# Furrow coverage during pad break-in

## The model and the claim

**Lecturer:** A conditioning disc carries $N$ active diamonds, meaning those that cut the polishing pad. Each moves at speed $v$ relative to the pad and leaves a furrow of width $b$, measured at right angles to its motion. All furrows lie in a swept region of area $A$. We hold $N$, $b$, $v$ and $A$ constant, start at $t=0$ with an uncut pad, and count a point as cut for good once a furrow has passed over it. Our disc is so worn that just 10 diamonds still cut.

**Student:** Then the diamonds sweep an area $Nbv$ per unit time, and the pad is covered at $t=A/(Nbv)$.

**Lecturer:** That follows if no furrow runs over pad that is already cut. Your time does set the scale, so define a time constant $\tau$ and a dose $\lambda$:

$$\tau=\frac{A}{Nbv},\qquad \lambda=\frac{t}{\tau}=\frac{Nbvt}{A}. \tag{1}$$

The dose is the area swept, repeats included, in units of $A$. Let $U$ be the never-cut fraction of the swept region on one pad, and let $u$ be its expectation over the placing of the furrows. For furrows placed at random, in a sense that each derivation will specify, I claim

$$u(t)=\exp\left(-\frac{Nbvt}{A}\right). \tag{2}$$

The time at which $u$ falls to a target $u_*$ is then

$$t_*=\frac{A}{Nbv}\,\ln\frac{1}{u_*}. \tag{3}$$

For a mean coverage of 99 percent, $u_*$ is 0.01 and the logarithm is 4.61.

## First route: the survival of one point

**Student:** "At random" is not yet something I can calculate with.

**Lecturer:** Divide each diamond's track into strokes of length $\ell$. A stroke does not overlap itself and has area $b\ell$, which we take to be at most $A/2$. At times when every diamond has finished a whole number of strokes, there are $n=Nvt/\ell$ of them. Randomness now means two premises. The first is uniformity: a stroke covers every point of the region with the same probability $p$, points near the boundary included. The second is independence: the strokes are placed independently of one another.

**Student:** You have not said what $p$ is, and I would expect it to depend on the shape of the stroke.

**Lecturer:** Uniformity fixes it. Let $\chi_j(\mathbf x)$ be 1 if stroke $j$ covers the point $\mathbf x$ and 0 otherwise. Its integral over the region is $b\ell$, whatever the shape. The expectation of that same integral is $pA$. Hence

$$p=\frac{b\ell}{A},\qquad np=\lambda. \tag{4}$$

A point remains uncut when every stroke misses it, so

$$U=\frac1A\int_A\prod_{j=1}^{n}\bigl[1-\chi_j(\mathbf x)\bigr]\,dA.$$

By independence, the expectation of the product is the product of the expectations, each equal to $1-p$. The result is the same at every point, and therefore

$$u=(1-p)^n. \tag{5}$$

**Student:** I object. A furrow takes out a whole row of neighbouring points together, so the points are not independent.

**Lecturer:** We did not assume that they are. The product runs over different strokes at one point. Different points are combined by the integral, and the expectation of an integral is the integral of the expectation, however the points are correlated.

**Student:** Still, equation (5) is not equation (2), and it depends on a stroke length that your claim does not contain.

**Lecturer:** We can bound that dependence. Write

$$-\ln(1-p)=\int_0^p\frac{ds}{1-s}.$$

The integrand lies between 1 and $1/(1-p)$, so the integral lies between $p$ and $p/(1-p)$. Multiply by $n$, use $np=\lambda$, and exponentiate:

$$e^{-\lambda/(1-p)}\le u\le e^{-\lambda}. \tag{6}$$

As $p\to0$ at fixed dose, the two bounds meet and give equation (2). Setting $u=u_*$ and taking the logarithm gives equation (3). At finite $p$, the bounds put the time to reach the target between $(1-p)t_*$ and $t_*$. Rounding up to a whole stroke per diamond adds less than $\ell/v$.

**Student:** That is an average over many pads. With so few diamonds, my one pad could be far from it.

**Lecturer:** Then we need the variance of $U$. Let $q(\mathbf x,\mathbf y)$ be the probability that a stroke covers both $\mathbf x$ and $\mathbf y$, and take it to be the same function for all strokes. A stroke misses both points with probability $1-2p+q$. With angle brackets for the average over all pairs of points,

$$\mathbb E[U^2]=\bigl\langle(1-2p+q)^n\bigr\rangle .$$

We know that $0\le q\le p$. We also know that $\langle q\rangle=p^2$, because the pairs lying within one stroke make up a fraction $(b\ell)^2/A^2$ of all pairs. For $p\le 1/2$ the power is a convex function of $q$ on this interval, so it lies on or below its chord:

$$(1-2p+q)^n\le\Bigl(1-\frac qp\Bigr)(1-2p)^n+\frac qp\,(1-p)^n .$$

Average over pairs and use $(1-2p)^n\le(1-p)^{2n}=u^2$. This gives $\mathbb E[U^2]\le(1-p)u^2+pu$. Subtracting $u^2$ leaves

$$\operatorname{Var}U\le p\,u(1-u). \tag{7}$$

At a given mean coverage, this bound is set by the area of one stroke relative to $A$. The number of diamonds does not enter it.

## Second route: a balance of areas

**Student:** I still dislike the independent strokes. A diamond on a continuous track begins each stroke where it ended the last. Can you reach the result without them?

**Lecturer:** Yes, by following the uncut area continuously in time. Treat each diamond as a cutting edge of length $b$, centred on its path and perpendicular to it. If the path has curvature $\kappa$, the element of the edge at distance $y$ towards the centre of curvature moves at speed $v(1-\kappa y)$. Provided $|\kappa|b/2<1$, every element moves forward, and the edge sweeps area at the rate

$$\int_{-b/2}^{b/2}v(1-\kappa y)\,dy=bv.$$

The gain on the outside of a bend cancels the loss on the inside. Assume that no two edges sweep the same piece of pad at the same instant, so that the rates add to $Nbv$.

Now let $f(t)$ be the expected share of this swept area that falls on never-cut pad. That share is removed from the uncut area, while the rest lands on pad already counted as cut. The expected uncut area is $Au$, and nothing replenishes it, so

$$A\,\frac{du}{dt}=-Nbv\,f. \tag{8}$$

**Student:** That is one equation for two unknown functions.

**Lecturer:** The meaning of "at random" supplies the second. On this route it means that the edges sample the pad fairly: they meet never-cut pad in the proportion in which it is present,

$$f(t)=u(t). \tag{9}$$

The balance becomes $du/dt=-u/\tau$. It follows that

$$\frac{d}{dt}\bigl(u\,e^{t/\tau}\bigr)=e^{t/\tau}\Bigl(\frac{du}{dt}+\frac u\tau\Bigr)=0.$$

The product $u\,e^{t/\tau}$ keeps its initial value of 1, which is equation (2). Separating the variables gives the time directly:

$$t_*=\tau\int_{u_*}^{1}\frac{du}{u}=\frac{A}{Nbv}\,\ln\frac1{u_*}.$$

**Student:** But a diamond's surroundings are not a fair sample. Its own furrow lies right behind it.

**Lecturer:** The share $f$ refers to the pad that the edge is entering. The trail behind it counts when some edge runs into that trail. Fair sampling is nevertheless a separate premise, because the balance allows other paths. If the furrows are laid side by side without overlap, then $f=1$ and $u=1-\lambda$ until the pad is covered at your time $\tau$. If each diamond retraces one closed track, then $f=0$ after the first lap and the coverage stops growing.

Since $f\le1$, equation (8) gives $u\ge1-\lambda$, so no choice of paths reaches the target before $(1-u_*)\tau$. For our target, random cutting takes 4.65 times as long as that minimum.

## The worn disc

**Student:** How long does the worn disc need, then?

**Lecturer:** Take a model pad with an assumed swept area of 0.4 m², an assumed furrow width of 50 µm and an assumed relative speed of 1 m/s. The 10 diamonds sweep 5 cm² per second, and $\tau$ is 13.3 min. Equation (3) gives 61.4 min for a mean coverage of 99 percent. Each further reduction of the uncut fraction by a factor of ten costs $\tau\ln10$, which is 30.7 min.

**Student:** Suppose I keep the break-in time that suited the disc before it wore.

**Lecturer:** Assume that it then had $N_0$ active diamonds, with $N_0$ equal to 200, and the same $b$, $v$ and $A$. It reached the target in 3.07 min. In that time the worn disc delivers the dose $(N/N_0)\ln(1/u_*)$ and leaves the uncut fraction $u_*^{N/N_0}$. Its mean coverage is 20.6 percent.

**Student:** And how much do the finite strokes and the scatter matter?

**Lecturer:** With an assumed stroke length of 0.1 m, $p$ is 1.25 × 10⁻⁵. By equation (6), the finite strokes shorten the time by at most 0.046 s, and the rounding adds less than 0.1 s. By equation (7), when the mean uncut fraction is 1 percent, its standard deviation from pad to pad is at most 0.0352 percentage points. These figures belong to the model with independent strokes.

## What each route assumes

**Student:** You reached one formula twice. Did you make the same assumption twice?

**Lecturer:** The routes share constant $N$, $b$, $v$ and $A$, an initially uncut pad, and permanent cuts. Their other premises differ.

| | First route | Second route |
|---|---|---|
| Geometry | Strokes of area $b\ell$ without self-overlap | Edges of length $b$ with $\lvert\kappa\rvert b/2<1$, whose sweep rates add |
| Randomness | Uniform and independent strokes | Fair sampling, $f=u$ at every time |
| Limit taken | $b\ell/A\to0$ at fixed dose | None |
| What follows | The mean, and with a common $q$ a bound on the variance | The mean |

Within the balance (8), fair sampling is necessary as well as sufficient: insert equation (2) into it and you recover $f=u$. But it places no condition on where the repeated cuts land within the area already cut.

The first route does fix the statistics of those repeats. Its $n$ independent trials cut a point $k$ times with the binomial probability $\binom nk p^k(1-p)^{n-k}$, whose mean is $\lambda$. It also implies fair sampling stroke by stroke. Writing $u_n$ for equation (5), we have $u_n-u_{n+1}=p\,u_n$, so the expected share of the next stroke that falls on uncut pad is $u_n$.

**Student:** Would independence suffice without uniformity? The disc might spend longer over some parts of the pad.

**Lecturer:** Let a stroke cover the point $\mathbf x$ with probability $p\,w(\mathbf x)$, where the weight $w$ is bounded and has area average 1. The first route, applied point by point in the limit $p\to0$, gives

$$u=\frac1A\int_A e^{-\lambda w(\mathbf x)}\,dA\ \ge\ e^{-\lambda}. \tag{10}$$

The inequality comes from averaging the tangent bound $e^{-\lambda w}\ge e^{-\lambda}[1-\lambda(w-1)]$. With independent but unevenly spread strokes, equation (3) is thus a lower bound on the time in this limit.

For example, give one half of the region the weight $1+\varepsilon$ and the other half $1-\varepsilon$, with $0<\varepsilon<1$. The halves have uncut fractions $e^{-(1\pm\varepsilon)\lambda}$ and receive the shares $(1\pm\varepsilon)/2$ of the cutting. Averaging the uncut fractions by area gives $u$, and averaging them by these shares gives $f$:

$$u=e^{-\lambda}\cosh(\varepsilon\lambda),\qquad \frac fu=1-\varepsilon\tanh(\varepsilon\lambda). \tag{11}$$

**Student:** So $f<u$ once cutting has begun, and the second route loses its premise too. The diamonds spend more of their time in the half where less uncut pad remains.

**Lecturer:** Yes. For an assumed $\varepsilon$ of 0.5, the worn disc leaves 5.05 percent of the model pad uncut after the 61.4 min that suffice for uniform cutting. Solving equation (11) for $u=u_*$ gives a dose of 7.82, so a mean coverage of 99 percent then takes 104 min.

To see where this delay comes from, compare equations (2) and (11) for the worn disc, plotted against time on a logarithmic scale of $u$ with $\tau$ equal to 13.3 min and $\varepsilon$ equal to 0.5. Uniform cutting gives a straight line, and uneven cutting starts along it but then bends away and meets the target later. It approaches the line $\tfrac12e^{-(1-\varepsilon)\lambda}$, the contribution of the half with the smaller weight, which by then holds nearly all the uncut pad.

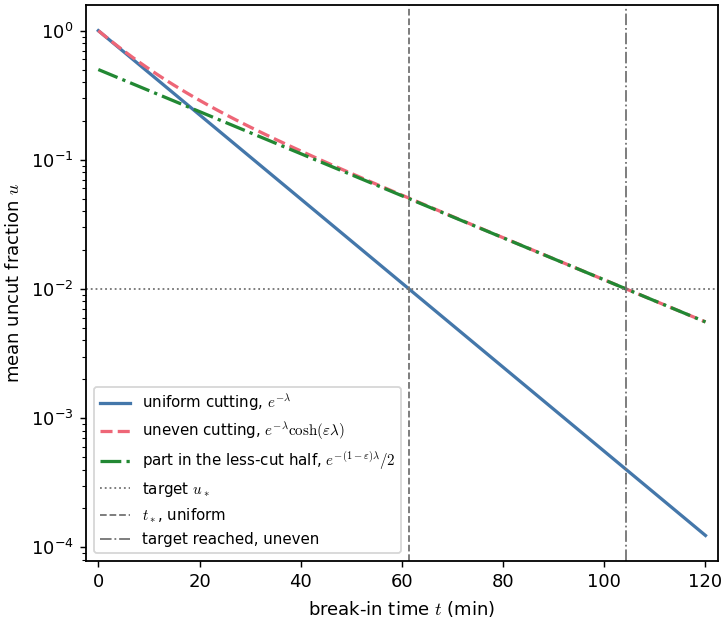

